Question

Why does the glass transition temperature of a short-chain resist fall as 1/Mn?

I am modelling a film of low-molar-mass polystyrene as a negative electron-beam resist. I need its glass transition temperature before exposure, to tell whether it is a glass or a liquid during the bake. I would like to use the Fox-Flory relation, Tg = Tg∞ − K/Mn. How does it follow from the free volume of chain ends? Why does the number average appear rather than the weight average, what is K in molecular terms, and how does it work out for a film that contains two chain lengths?

Answer

In the free-volume model each chain end brings extra free volume, and the number of ends in a given mass is proportional to 1/Mn. The liquid becomes a glass when its free volume has fallen to a fixed value, so a sample with more ends has to be cooled further to get there. The steps below turn this into the Fox-Flory relation and give K.

1. Definitions

The sample has mass m and contains n_i moles of chains of molar mass M_i, so that m = Σ n_i M_i. The mass fraction of species i is w_i = n_i M_i/m, and Σ w_i = 1. The number-average and weight-average molar masses are

    Mn = (Σ n_i M_i)/(Σ n_i),    Mw = Σ w_i M_i.    (1)

N_A is the Avogadro constant, T is the absolute temperature, and the pressure is constant throughout. The same polymer in the limit of infinitely long chains is called the infinite-chain liquid, and its glass transition temperature is Tg∞. A K that follows a number is the kelvin; in formulas K is the Fox-Flory constant.

The volume of the sample is split into an occupied part and a free part, V = V_occ + V_f, where V_f is the part available for the rearrangement of chain segments. Let ρ be the mass density of the infinite-chain liquid at Tg∞. It defines a reference volume and a fractional free volume:

    V_ref = m/ρ,    f = V_f/V_ref.    (2)

V_ref changes neither with temperature nor with chain length, so f is the free volume per unit mass multiplied by the constant ρ. Section 7 treats the other choice, in which V_f is divided by the actual volume V.

2. Premises

P1. Linear chains. The sample is a uniform, amorphous, solvent-free polymer. Every chain has two ends, and there are no rings, branches or cross-links. Surfaces and interfaces make no contribution to the free volume. For a negative resist this describes the dry, unexposed film, treated as bulk material.

P2. Additive end volume. The free volume of the liquid equals that of the same mass of infinite-chain liquid at the same temperature, plus an excess v_e > 0 for each chain end. The volume v_e is independent of temperature, of the length of the chain that carries the end, and of the concentration of ends.

P3. Linear expansion. The fractional free volume of the infinite-chain liquid in equilibrium is

    f∞(T) = f_0 + α_f (T − Tg∞),    (3)

where f_0 is its value at Tg∞ and the free-volume expansion coefficient α_f is a positive constant. Equation (3) describes the equilibrium liquid, also when continued below Tg∞, and is used at temperatures where f∞ > 0.

P4. Free volume controls mobility. The segmental relaxation time of the equilibrium liquid has the Doolittle form

    τ = τ_0 exp(B/f),    (4)

where the time τ_0 and the pure number B are positive and independent of temperature and chain length.

P5. Definition of the transition. Tg is the temperature at which τ reaches a chosen time τ_g > τ_0, the same for all samples. A sample is called a liquid above this temperature and a glass below it.

3. Counting the chain ends

The sample contains N_A Σ n_i chains. By P1 the number of ends is twice as large:

    N_e = 2 N_A Σ n_i.

The numerator of Mn in (1) is the mass m, so Σ n_i = m/Mn, and

    N_e = 2 N_A m/Mn.    (5)

Dividing by V_ref = m/ρ removes the size of the sample and gives the number of ends per unit reference volume:

    c_e = N_e/V_ref = 2ρN_A/Mn.    (6)

No particular distribution of chain lengths was assumed. The number average appears because a short chain and a long chain each contribute two ends: counting ends is counting chains, and Mn is by definition the mass per mole of chains.

To express the count through mass fractions, use n_i = w_i m/M_i. Summing over i and dividing by m gives

    1/Mn = Σ w_i/M_i.    (7)

4. Free volume of the liquid of finite chains

By P2 the free volume of the sample is

    V_f = f∞(T) V_ref + N_e v_e.

Divide by V_ref. The ends contribute the fraction

    φ = c_e v_e = 2ρN_A v_e/Mn,    (8)

and with (3) the total is

    f(T, Mn) = f_0 + α_f (T − Tg∞) + 2ρN_A v_e/Mn.    (9)

Since φ does not depend on temperature, the graphs of f against T for different Mn are parallel straight lines of slope α_f. The line for a given Mn lies above the infinite-chain line by the amount φ.

5. The transition occurs at fixed free volume

Set τ = τ_g in (4), as P5 requires, and take the logarithm:

    ln(τ_g/τ_0) = B/f.

The fractional free volume at the transition is therefore

    f_g = B/ln(τ_g/τ_0).    (10)

It is positive because τ_g > τ_0. None of B, τ_0 and τ_g depends on chain length, so f_g has the same value for every Mn. The condition for the glass transition is thus

    f(Tg, Mn) = f_g.    (11)

This condition singles out one temperature. From (4) and (9),

    ∂(ln τ)/∂T = −Bα_f/f² < 0,

so τ rises monotonically on cooling and cannot pass through τ_g twice.

Now apply (11) to infinitely long chains. The last term of (9) vanishes, and the transition lies at Tg∞ by definition, so the middle term vanishes too. What remains is

    f_0 = f_g.    (12)

6. Solving for Tg

Insert (9) and (12) into (11):

    f_g + α_f (Tg − Tg∞) + 2ρN_A v_e/Mn = f_g.

The critical value f_g cancels, leaving

    α_f (Tg∞ − Tg) = 2ρN_A v_e/Mn.    (13)

The right side is the fractional free volume supplied by the ends. The left side is the fractional free volume lost on cooling from Tg∞ to Tg. Over this interval the sample of finite chains is still a liquid, which is why the equilibrium line of P3 is the one that enters. Dividing by α_f and rearranging gives the Fox-Flory relation:

    Tg = Tg∞ − K/Mn,    K = 2ρN_A v_e/α_f.    (14)

All factors in K are positive, so chain ends lower Tg. The product ρN_A v_e has the unit of a molar mass and α_f that of an inverse temperature, so K/Mn is a temperature. A plot of Tg against 1/Mn is a straight line with intercept Tg∞ and slope −K. For known ρ the slope fixes the ratio v_e/α_f, but not the two quantities separately. The constants B, τ_0 and τ_g do not appear in K, because they entered through f_g, which cancelled.

The range of validity is that of P1 to P5. One part of it can be written as a bound on Mn. P3 requires f∞ > 0 at the transition, and (3), (12) and (13) give f∞(Tg) = f_g − φ. Hence φ < f_g, or

    Mn > M_min = 2ρN_A v_e/f_g.    (15)

Equivalently, the depression Tg∞ − Tg must be smaller than f_g/α_f.

7. Dividing by the actual volume instead

Suppose that criterion (11) is replaced by the requirement that V_f/V have a fixed value at the transition. The ends then enlarge the denominator as well as the numerator, and a premise about the occupied volume is needed. Write θ = T − Tg∞ and take

    V_occ/V_ref = 1 − f_g + α_0 θ,

with a constant α_0 and no dependence on chain length. The term 1 − f_g makes V equal to V_ref for the infinite-chain liquid at θ = 0, as (2) demands, so the critical value of V_f/V is again f_g. Adding the free volume (9) to the occupied volume gives V, and the criterion reads

    (f_g + α_f θ + φ)/(1 + (α_f + α_0)θ + φ) = f_g.

Multiply out and collect the terms in θ:

    [α_f (1 − f_g) − α_0 f_g] θ = −(1 − f_g) φ.

With φ from (8), and provided that the square bracket is positive, the solution is

    Tg = Tg∞ − K′/Mn,    K′ = 2ρN_A v_e/[α_f − α_0 f_g/(1 − f_g)].    (16)

The 1/Mn law is therefore the same under both criteria, and the coefficient is the same when α_0 = 0. The rest of this answer uses definition (2) and the constant K of (14).

8. Consequences for a resist film

Blends. Mix fractions of the same polymer with the same end groups, each satisfying (15). On its own, fraction i has the transition temperature Tg,i = Tg∞ − K/M_i. Inserting (7) into (14) and using Σ w_i = 1 gives

    Tg = Σ w_i (Tg∞ − K/M_i) = Σ w_i Tg,i.    (17)

The transition temperature of the blend is the mass-weighted mean of those of its components.

The weight average. From (1) and (7), Mw/Mn = (Σ w_i M_i)(Σ w_j/M_j). In this product the terms with i = j add up to Σ w_i², and each pair i < j contributes w_i w_j (M_i/M_j + M_j/M_i). Subtracting (Σ w_i)² = 1 removes the first group and subtracts 2w_i w_j from each pair, so

    Mw/Mn = 1 + Σ_(i<j) w_i w_j (M_i − M_j)²/(M_i M_j).    (18)

Thus Mw > Mn whenever more than one chain length is present. Putting Mw in place of Mn in (14) then gives too small a depression and too high a Tg.

Mobility above the transition. By (13), φ = α_f (Tg∞ − Tg). Substituting this and (12) into (9) eliminates Tg∞:

    f = f_g + α_f (T − Tg).

From (4) and (10), ln(τ/τ_g) = B/f − B/f_g = −B(f − f_g)/(f f_g). For T ≥ Tg this becomes

    ln(τ/τ_g) = −(B/f_g)(T − Tg)/(f_g/α_f + T − Tg).    (19)

This is the Williams-Landel-Ferry form. Chain length enters it through Tg alone, so shortening the chains shifts the whole curve of τ against T to lower temperature by K/Mn without changing its shape.

Glass or liquid during a bake. Let the film be held at a temperature T_b between Tg∞ − f_g/α_f and Tg∞. It is a glass if Tg > T_b, which by (14) means

    Mn > M* = K/(Tg∞ − T_b).    (20)

For two components with M_1 < M* < M_2, equation (7) reads 1/Mn = 1/M_2 + w_1 (1/M_1 − 1/M_2). Condition (20) then limits the mass fraction of short chains:

    w_1 < w* = (1/M* − 1/M_2)/(1/M_1 − 1/M_2).    (21)

9. Numerical illustration

Take a model of an unexposed polystyrene resist, made of linear chains of C₈H₈ repeat units of mass 104.15 amu. The following parameters are assumed round values, so the results belong to the model and are not data for polystyrene:

    Tg∞ = 373 K
    ρ = 1.0 g/cm³
    v_e = 0.04 nm³
    α_f = 0.0005 K⁻¹
    f_g = 0.025
    B = 1

With this density a repeat unit takes up 0.173 nm³, so the excess volume of one end is 0.23 of the volume of a repeat unit. Equations (14) and (15) give

    K = 96.4 K·kg/mol,    M_min = 1.93 kg/mol.

Let the film consist of equal masses of chains with M_1 = 2.5 kg/mol and M_2 = 10 kg/mol, and let it be baked at T_b = 355 K. Both molar masses exceed M_min. Equations (7) and (1) give

    Mn = 4 kg/mol,    Mw = 6.25 kg/mol.

The number-average chain has the mass of 38.4 repeat units. The short chains make up half of the mass but carry a fraction 0.80 of the ends.

By (6) there are 0.301 ends per nm³, and by (8) they add φ = 0.0120 to the fractional free volume. Cooling removes this amount over an interval φ/α_f = 24.1 K, so

    Tg = 348.9 K.

At that temperature the infinite-chain part of the free volume is f∞ = 0.0130, and adding φ restores the critical value 0.025. The two components on their own would have transitions at 334.5 K and 363.4 K, whose mean is again 348.9 K, as (17) requires.

The bake lies 6.1 K above Tg, so the model film is a liquid during the bake. Its fractional free volume is then 0.0280, and (19) gives τ/τ_g = 0.013. Using Mw in (14) would have put the transition at 357.6 K, above T_b, and would have classed the same film as a glass.

By (20), the model film is a glass at this bake temperature if Mn exceeds M* = 5.35 kg/mol. By (21), this requires lowering the mass fraction of the short chains from 1/2 to below w* = 0.289.

The glass transition temperature of the model film is plotted against the mass fraction w_1 of short chains, with M_1 = 2.5 kg/mol and M_2 = 10 kg/mol held fixed. As (17) requires, it falls along a straight line from 363.4 K to 334.5 K and crosses T_b = 355 K at w*, beyond which the film is a liquid during the bake. The curve obtained with Mw in place of Mn agrees with this line only for the two pure components and lies too high for every blend.

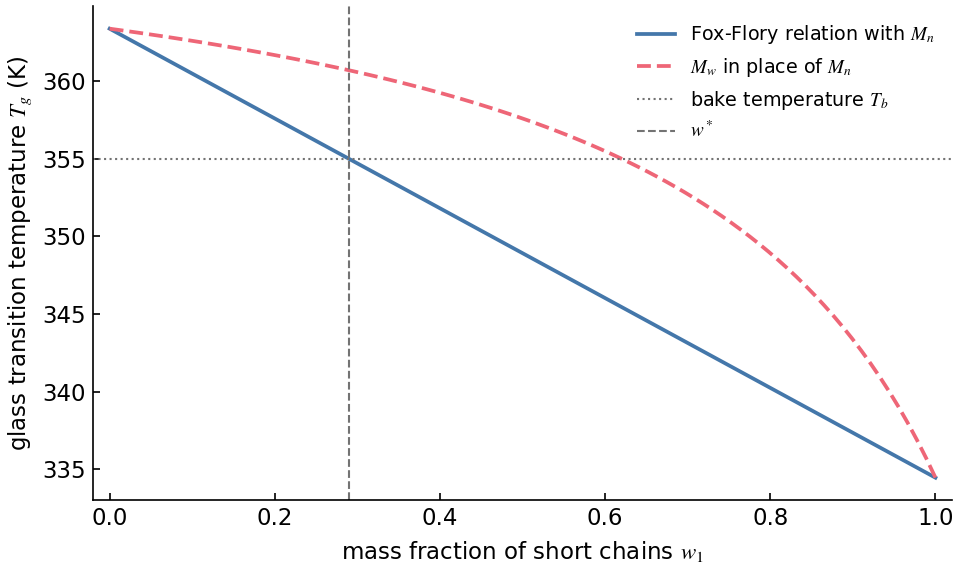

